# Tolerance factor and octahedral tilt in a hard-sphere model of CaTiO₃

## Problem

CaTiO₃ is modelled as a perovskite ABX₃ with A = Ca, B = Ti and X = O. The ions are spheres whose radii are assumed parameters of the model:

| Ion | Assumed radius / Å |
|---|---|
| A | 1.30 |
| B | 0.60 |
| X | 1.40 |

The untilted cubic cell, of edge $a$, has B at the corners, A at the body centre and X at the midpoints of the edges. "Contact" means that the distance between two centres equals the sum of their radii.

1. Derive the condition for simultaneous A–X and B–X contact in the cubic cell. Define the tolerance factor $t$ from it and evaluate $t$.
2. Find the strain of the B–X bonds if the cell stays cubic and A–X contact is imposed.
3. The BX₆ octahedra now stay rigid and regular, with B–X contact, and rotate about $c$ by an angle $\varphi$, where $0\le\varphi<45^\circ$. Neighbours in the $ab$ plane rotate in opposite senses, and successive layers along $c$ rotate alike. Find the $\varphi$ at which the nearest X ions touch A, and the resulting cell dimensions.
4. Replace A by a larger ion of assumed radius 1.50 Å. Find $t$ and the least B–X strain that avoids overlap of A and X. Then find $t$ for $r_A=r_B$ and decide whether the tilt of part 3 can bring such an A ion into contact.

## Solution

### 1. The two contacts and the tolerance factor

B at $(0,0,0)$ and X at $(a/2,0,0)$ are $a/2$ apart. A at $(a/2,a/2,a/2)$ and the same X are separated by $(0,a/2,a/2)$, whose length is $a/\sqrt2$. Each contact taken alone therefore asks for its own cell edge:

$$a_B=2(r_B+r_X),\qquad a_A=\sqrt2\,(r_A+r_X).$$

The tolerance factor is the ratio of these edges:

$$t=\frac{a_A}{a_B}=\frac{r_A+r_X}{\sqrt2\,(r_B+r_X)}.$$

Both contacts hold in one cubic cell if and only if $a_A=a_B$, that is, $t=1$.

With the assumed radii,

- $r_B+r_X=$ 2 Å, so $a_B=$ 4 Å;
- $r_A+r_X=$ 2.70 Å, so $a_A=$ 3.82 Å.

Hence

$t=$ (3.82 Å)/(4 Å) = **0.955**.

For these values of $r_B$ and $r_X$, $t=1$ would require

$r_A=\sqrt2\,(r_B+r_X)-r_X=$ 1.43 Å.

The A ion of the model is smaller than this.

### 2. Strain in the untilted cell

A–X contact sets $a=a_A$. The B–X distance is then

$$\frac{a_A}{2}=t\,(r_B+r_X),$$

which is 1.91 Å. Relative to the contact distance $r_B+r_X$, the strain is

$$\varepsilon_{BX}=\frac{a_A/2}{r_B+r_X}-1=t-1,$$

or **−4.54 %**. The negative sign denotes compression.

For $t<1$, any compromise edge with $a_A<a<a_B$ has $a/2<r_B+r_X$ and $a/\sqrt2>r_A+r_X$. It compresses the B–X bonds and stretches the A–X distances.

### 3. Tilt that restores both contacts

Let $d=r_B+r_X$. Rotating the octahedron at the origin by $+\varphi$ puts one of its X ions at

$$\mathbf x_1=(d\cos\varphi,\;d\sin\varphi,\;0).$$

The next octahedron along $x$ rotates by $-\varphi$ and shares this ion, so the B–B distance in the plane is $2d\cos\varphi$. Along $c$ it remains $2d$. The A ion at the centre of the reduced cell is at

$$\mathbf x_A=(d\cos\varphi,\;d\cos\varphi,\;d).$$

The squared distance between A and this X is

$$|\mathbf x_A-\mathbf x_1|^2=d^2\left[(\cos\varphi-\sin\varphi)^2+1\right]=d^2(2-\sin2\varphi).$$

In each of the two layers that bound the cell, two X ions move towards the axis through A and two move away from it. For the latter, the sign of $\sin\varphi$ is reversed. The four X ions at the height of A lie at $\sqrt2\,d\cos\varphi$. The twelve A–X distances are thus

| Number | Distance |
|---|---|
| 4 | $d\sqrt{2-\sin2\varphi}$ |
| 4 | $\sqrt2\,d\cos\varphi$ |
| 4 | $d\sqrt{2+\sin2\varphi}$ |

The first is the shortest for $0<\varphi<45^\circ$, because $2\cos^2\varphi=1+\cos2\varphi$ and $\sin2\varphi+\cos2\varphi>1$ in that interval.

Contact requires this shortest distance to equal $r_A+r_X=\sqrt2\,t\,d$:

$$2-\sin2\varphi=2t^2\quad\Longrightarrow\quad \boxed{\varphi=\tfrac12\arcsin\left[2(1-t^2)\right]}$$

for $1/\sqrt2<t\le1$. With the value of $t$ from part 1,

$\varphi=$ **5.11°**.

The three A–X distances are 2.70 Å, 2.82 Å and 2.95 Å. The first equals $r_A+r_X$, while every B–X distance remains 2 Å. The tilt therefore gives A four contacts without compressing the B–X bonds.

The shortest A–X distance falls steeply with the tilt and meets the contact distance $r_A+r_X=$ 2.70 Å at $\varphi=$ 5.11°. The plot shows all three A–X distances against $\varphi$, with the B–X distance held at $d=$ 2 Å. They start from a common value in the untilted cell; the middle one falls only slightly, and the longest grows.

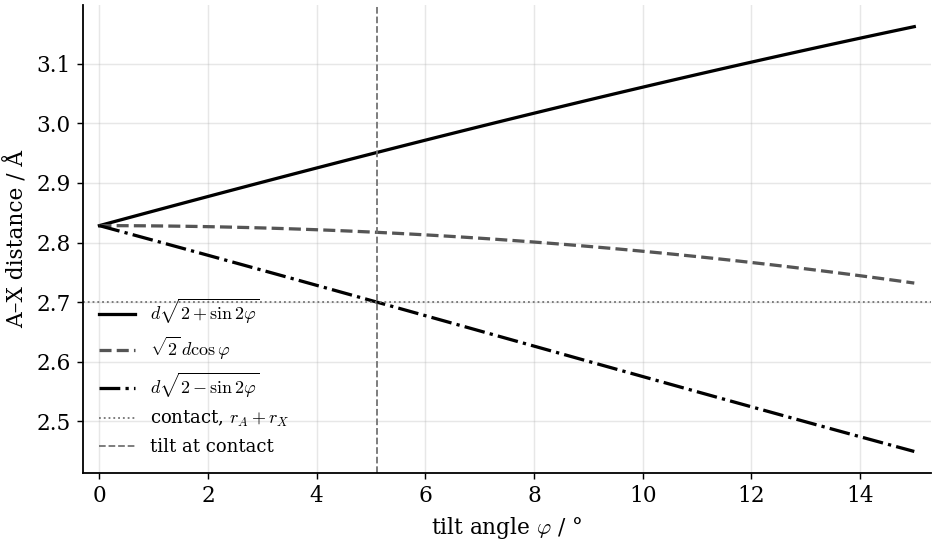

The dimensions of the reduced cell, which holds one formula unit, are

- in the plane: $2d\cos\varphi=$ **3.98 Å**;
- along $c$: $2d=$ **4 Å**.

Its volume is $8d^3\cos^2\varphi=$ 63.5 Å³. Relative to the untilted cell with B–X contact, the volume falls by the fraction $\sin^2\varphi$, or 0.794 %.

**Check for X–X overlap.** The edge of an octahedron is $\sqrt2\,d=$ 2.83 Å. The two X ions that move towards each other across a square of B ions are separated by

$$2d\cos\varphi-2d\sin\varphi=2d(\cos\varphi-\sin\varphi),$$

which is 3.63 Å. Both distances exceed $2r_X=$ 2.80 Å.

### 4. A larger A ion, and equal cation radii

**Larger A ion.** The new tolerance factor is

$t'=$ (2.90 Å)/($\sqrt2$ × 2 Å) = **1.03**.

Since $t'>1$, the A ion is too large for the cubic cell with B–X contact. Let the B–X distance be $d'$. In the untilted cell the A–X distance is $\sqrt2\,d'$, and the tilt of part 3 lowers the shortest one to $d'\sqrt{2-\sin2\varphi}$. The smallest permitted $d'$ therefore occurs at $\varphi=0$:

$$d'_{\min}=\frac{r_A'+r_X}{\sqrt2}=t'(r_B+r_X).$$

This is 2.05 Å, so the least B–X strain is $t'-1=$ **2.53 %**, an extension.

**Equal cation radii.** For $r_A=r_B$, the sums of radii cancel:

$$t=\frac{r_B+r_X}{\sqrt2\,(r_B+r_X)}=\frac1{\sqrt2}.$$

The contact equation then gives $\sin2\varphi=1$, or $\varphi=45^\circ$. At this angle the X–X separation $2d(\cos\varphi-\sin\varphi)$ is zero, so two X ions would coincide. The tilt of part 3 cannot bring such an A ion into contact.

### Results

| Quantity | Value in the model |
|---|---|
| Tolerance factor $t$ | 0.955 |
| B–X strain, untilted cell with A–X contact | −4.54 % |
| Tilt angle for both contacts | 5.11° |
| Tolerance factor with the larger A ion | 1.03 |
| Least B–X strain with the larger A ion | 2.53 % |
| Tolerance factor for $r_A=r_B$ | $1/\sqrt2$ |